\section*{Dopant transfer across a segregating interface: predicting the response}

\subsection*{The benchmark}

Material 1, phosphorus-doped germanium, fills $x<0$ and has the uniform dopant concentration $C_0$ at $t=0$. Material 2, undoped silicon, fills $x>0$ and starts empty. We adopt four premises. Both materials are half-spaces. The interface stays at $x=0$ and stores no dopant. The dopant moves by diffusion alone, with a constant diffusivity $D_j$ in material $j$. The interface values $C_{1i}$ and $C_{2i}$ are in equilibrium, with a constant segregation coefficient $m$, defined as germanium side over silicon side. With the interface flux $J$ counted positive towards the silicon,
\begin{equation}
\frac{\partial C_j}{\partial t}=D_j\frac{\partial^2C_j}{\partial x^2},\qquad
C_{1i}=mC_{2i},\qquad
J=-D_1\frac{\partial C_1}{\partial x}\bigg|_{0^-}=-D_2\frac{\partial C_2}{\partial x}\bigg|_{0^+}.
\label{eq:model}
\end{equation}
Far from the interface, $C_1\to C_0$ and $C_2\to0$.

\textbf{Stop and predict.} The germanium keeps losing phosphorus. Does $C_{1i}$ fall as time passes?

The substitution $x\to\lambda x$, $t\to\lambda^2t$ leaves the equations and the initial state unchanged. We therefore seek profiles that depend on $x/\sqrt t$, and these have constant interface values:
\begin{equation}
C_1=C_{1i}-(C_0-C_{1i})\,\mathrm{erf}\frac{x}{2\sqrt{D_1t}},\qquad
C_2=C_{2i}\,\mathrm{erfc}\frac{x}{2\sqrt{D_2t}}.
\end{equation}
Both satisfy their diffusion equations and their initial and far conditions. Flux continuity requires
\begin{equation}
J=(C_0-C_{1i})\sqrt{\frac{D_1}{\pi t}}=C_{2i}\sqrt{\frac{D_2}{\pi t}}.
\end{equation}
Time cancels from the second equality. Inserting $C_{2i}=C_{1i}/m$ gives, for all $t>0$,
\begin{equation}
C_{1i}=\frac{C_0}{1+r},\qquad r=\frac1m\sqrt{\frac{D_2}{D_1}}.
\label{eq:interface}
\end{equation}
So $C_{1i}$ stays constant while the depleted layer widens. Integrating $J$ over time gives the transferred dose per unit area,
\begin{equation}
Q=2\,\frac{C_{1i}}{m}\sqrt{\frac{D_2t}{\pi}}.
\label{eq:dose}
\end{equation}

\subsection*{A rule for predictions}

\textbf{Stop and predict.} Which material limits the dose, and can you decide from the diffusivities alone?

Insert Eq.~\eqref{eq:interface} into Eq.~\eqref{eq:dose}:
\begin{equation}
Q=\frac{2C_0\sqrt{t/\pi}}{R_1+R_2},\qquad
R_1=\frac{1}{\sqrt{D_1}},\qquad R_2=\frac{m}{\sqrt{D_2}}.
\label{eq:sum}
\end{equation}
Call $R_1$ and $R_2$ the transfer resistances. The larger one has the greater control over the dose, so $m$ enters the decision. Since $R_1/R_2=r$, the silicon's share of the sum is
\begin{equation}
w=\frac{R_2}{R_1+R_2}=\frac{1}{1+r}=\frac{C_{1i}}{C_0}.
\end{equation}
Logarithmic differentiation of Eq.~\eqref{eq:sum} at fixed $C_0$ gives
\begin{equation}
d\ln Q=\frac12\,d\ln t+\frac{1-w}{2}\,d\ln D_1+\frac w2\,d\ln D_2-w\,d\ln m.
\end{equation}

Now repeat the anneal from the same initial state with $t$, $D_1$, $D_2$ and $m$ multiplied by positive factors $f_t$, $f_1$, $f_2$ and $f_m$. Primes mark the new anneal, and $w$ and $r$ keep their old values. Holding the logarithmic slopes fixed gives the \emph{slope estimate} of $Q'/Q$,
\begin{equation}
G=f_t^{1/2}\,f_1^{(1-w)/2}\,f_2^{w/2}\,f_m^{-w}.
\label{eq:estimate}
\end{equation}
The full ratios follow from Eqs.~\eqref{eq:sum} and \eqref{eq:interface}:
\begin{equation}
\frac{Q'}{Q}=\frac{\sqrt{f_t}}{(1-w)/\sqrt{f_1}+wf_m/\sqrt{f_2}},\qquad
\frac{C_{1i}'}{C_{1i}}=\frac{1+r}{1+r\sqrt{f_2/f_1}/f_m}.
\label{eq:full}
\end{equation}
The ratio $C_{2i}'/C_{2i}$ is the second of these divided by $f_m$.

\textbf{Stop and predict.} Will the slope estimate be too high or too low?

The denominator of $Q'/Q$ is a weighted arithmetic mean of $1/\sqrt{f_1}$ and $f_m/\sqrt{f_2}$. Equation~\eqref{eq:estimate} replaces it by the geometric mean with the same weights. The inequality of these means gives $G\ge Q'/Q$, with equality when $r$ is unchanged.

\subsection*{The reference case}

Take $C_0=1 \times 10^{18}\,\mathrm{cm^{-3}}$ and $t=3600\,\mathrm{s}$. Assume the model parameters $D_1=1 \times 10^{-12}\,\mathrm{cm^2/s}$, $D_2=1 \times 10^{-16}\,\mathrm{cm^2/s}$ and $m=0.1$. All numbers below belong to this model and are not measured properties of germanium or silicon.

We find $r=0.100$ and $w=0.909$, so the silicon side carries most of the resistance. The interface values and dose are
\begin{equation}
C_{1i}=9.09 \times 10^{17}\,\mathrm{cm^{-3}},\quad
C_{2i}=9.09 \times 10^{18}\,\mathrm{cm^{-3}},\quad
Q=6.15 \times 10^{12}\,\mathrm{cm^{-2}}.
\end{equation}
Here $C_{2i}=C_0/(m+\sqrt{D_2/D_1})$ exceeds $C_0$, because the denominator is less than 1.

\subsection*{Change 1: anneal four times as long}

\textbf{Stop and predict.} What happens to the interface values and the dose?

\emph{Reasoning.} Time does not appear in $r$. Both profiles keep their heights and become twice as wide, so the dose should double.

\emph{Calculation.} With $f_t=4$, Eq.~\eqref{eq:full} gives $C_{1i}'=C_{1i}$ and $Q'=2Q=1.23 \times 10^{13}\,\mathrm{cm^{-2}}$. The slope estimate agrees, since $r$ is unchanged.

\subsection*{Change 2: double the segregation coefficient}

\textbf{Stop and predict.} Does the dose halve?

\emph{Reasoning.} A larger $m$ shifts the equilibrium towards the germanium. The larger resistance doubles while the smaller stays fixed, so the dose should fall by a little less than half. The germanium is less depleted, so $C_{1i}$ should rise. The slope estimate is $G=2^{-w}=0.533$.

\emph{Calculation.} With $f_m=2$,
\begin{equation}
\frac{Q'}{Q}=\frac{1}{1+w}=0.524.
\end{equation}
The value $C_{1i}$ is multiplied by 1.05 and $C_{2i}$ by 0.524. The silicon profile keeps its width and loses height.

\subsection*{Change 3: quadruple the diffusivity in germanium}

\textbf{Stop and predict.} The diffusion length in the source doubles. Does the dose follow?

\emph{Reasoning.} This change halves the smaller resistance, so the gain should be a few percent. Faster supply refills the interface region, raising both interface values. The slope estimate is $G=2^{1-w}=1.07$.

\emph{Calculation.} With $f_1=4$,
\begin{equation}
\frac{Q'}{Q}=\frac{C_{1i}'}{C_{1i}}=\frac{2}{1+w}=1.05.
\end{equation}
Even $f_1\to\infty$ raises the dose by no more than the factor $1/w=1.10$. Changes 2 and 3 both halve $r$, so they give the same $C_{1i}'$ although they move the dose in opposite directions.

\subsection*{Change 4: quadruple the diffusivity in silicon}

\textbf{Stop and predict.} Do the dose and the interface values move in the same direction?

\emph{Reasoning.} The larger resistance halves, so the dose should nearly double. Faster removal drains the interface, so both interface values should fall. The slope estimate is $G=2^w=1.88$.

\emph{Calculation.} With $f_2=4$,
\begin{equation}
\frac{Q'}{Q}=\frac{2}{2-w}=1.83,\qquad
\frac{C_{1i}'}{C_{1i}}=\frac{1}{2-w}=0.917.
\end{equation}
The silicon profile is twice as wide and lower. As $f_2\to\infty$, $C_{1i}'$ tends to zero and the dose ratio tends to $1/(1-w)=11$, a ceiling set by supply from the germanium.

The dose ratio, plotted against $f_2$ with $t$, $D_1$ and $m$ at their reference values, bends towards this ceiling while $C_{1i}'/C_{1i}$ falls. Control passes from the silicon to the germanium at $f_2=1/r^2=100$, where the two resistances are equal and the dose has reached half its ceiling. The slope estimate $G=f_2^{w/2}$ touches the full result at $f_2=1$ and lies above it everywhere else, missing the saturation because it keeps the old share $w$.

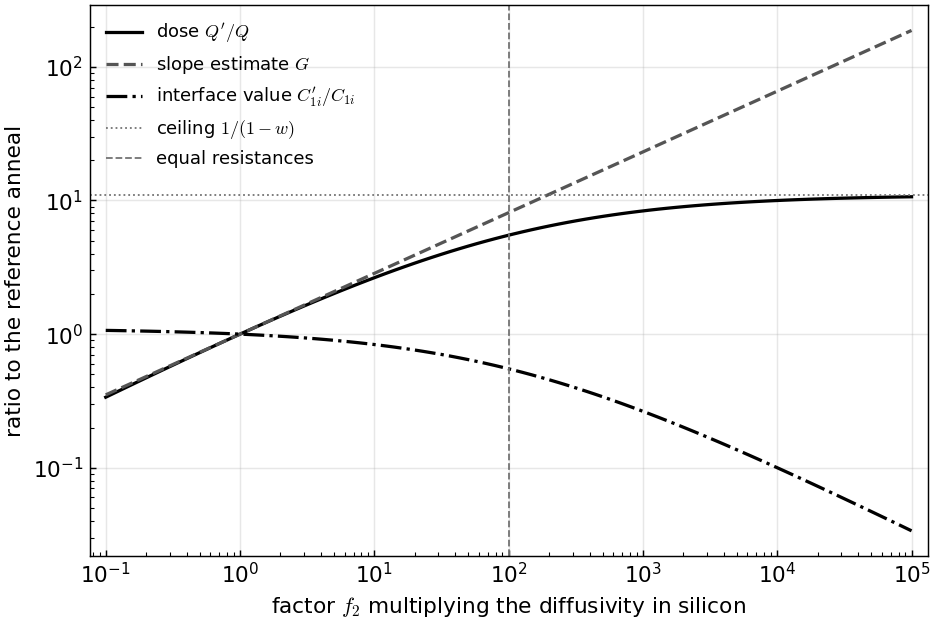

\subsection*{Change 5: raise the temperature}

Assume that the reference values hold at $T=1100\,\mathrm{K}$, that $m$ is independent of temperature, and that $D_j\propto\exp(-E_j/k_BT)$, where $k_B$ is Boltzmann's constant. The assumed activation energies are $E_1=2.5\,\mathrm{eV}$ and $E_2=3.5\,\mathrm{eV}$. Anneal at $T'=1150\,\mathrm{K}$ instead.

\textbf{Stop and predict.} Both diffusivities rise. Which way does $C_{1i}$ move, and which activation energy governs the dose?

\emph{Reasoning.} Both resistances fall, so the dose rises. Because $E_2>E_1$, removal gains more than supply: $r$ grows and $C_{1i}$ falls. The factors are $f_j=\exp(E_j\Delta)$ with $\Delta=1/(k_BT)-1/(k_BT')$, so
\begin{equation}
G=\exp(E_Q\Delta),\qquad E_Q=\frac{(1-w)E_1+wE_2}{2}.
\end{equation}
The apparent activation energy of the dose, $E_Q=1.70\,\mathrm{eV}$, lies just below $E_2/2$. It predicts $G=2.185$.

\emph{Calculation.} With $f_1=3.15$ and $f_2=4.98$, Eq.~\eqref{eq:full} gives $Q'/Q=2.180$. Both interface values are multiplied by 0.977.

\subsection*{Change 6: omit segregation from a solver}

Suppose a diffusion solver conserves dopant but makes the concentration continuous at the interface. Its converged solution is that of Eq.~\eqref{eq:model} with $m$ replaced by 1.

\textbf{Stop and predict.} Would a check of dopant conservation, or of the law $Q\propto\sqrt t$, reveal the mistake?

\emph{Reasoning.} Both properties hold for every $m$, so both checks pass. Yet $R_2$ grows by the factor $f_m=1/m=10$, and the dose should fall by nearly that factor: $G=m^w=0.123$. The value $C_{1i}$ should rise little, since it is already close to its upper bound $C_0$.

\emph{Calculation.} Equation~\eqref{eq:full} gives $Q'/Q=0.109$ and $C_{1i}'/C_{1i}=1.09$. The germanium-side interface value is too high by 8.9 percent, while the dose is too low by 89 percent. By Eq.~\eqref{eq:full}, the relative error in $C_{1i}$ is $r$ times that in the dose, in magnitude. For $r<1$, as in the reference case, comparing the dose with Eq.~\eqref{eq:dose} is therefore a more sensitive test of the interface condition than comparing $C_{1i}$ with Eq.~\eqref{eq:interface}.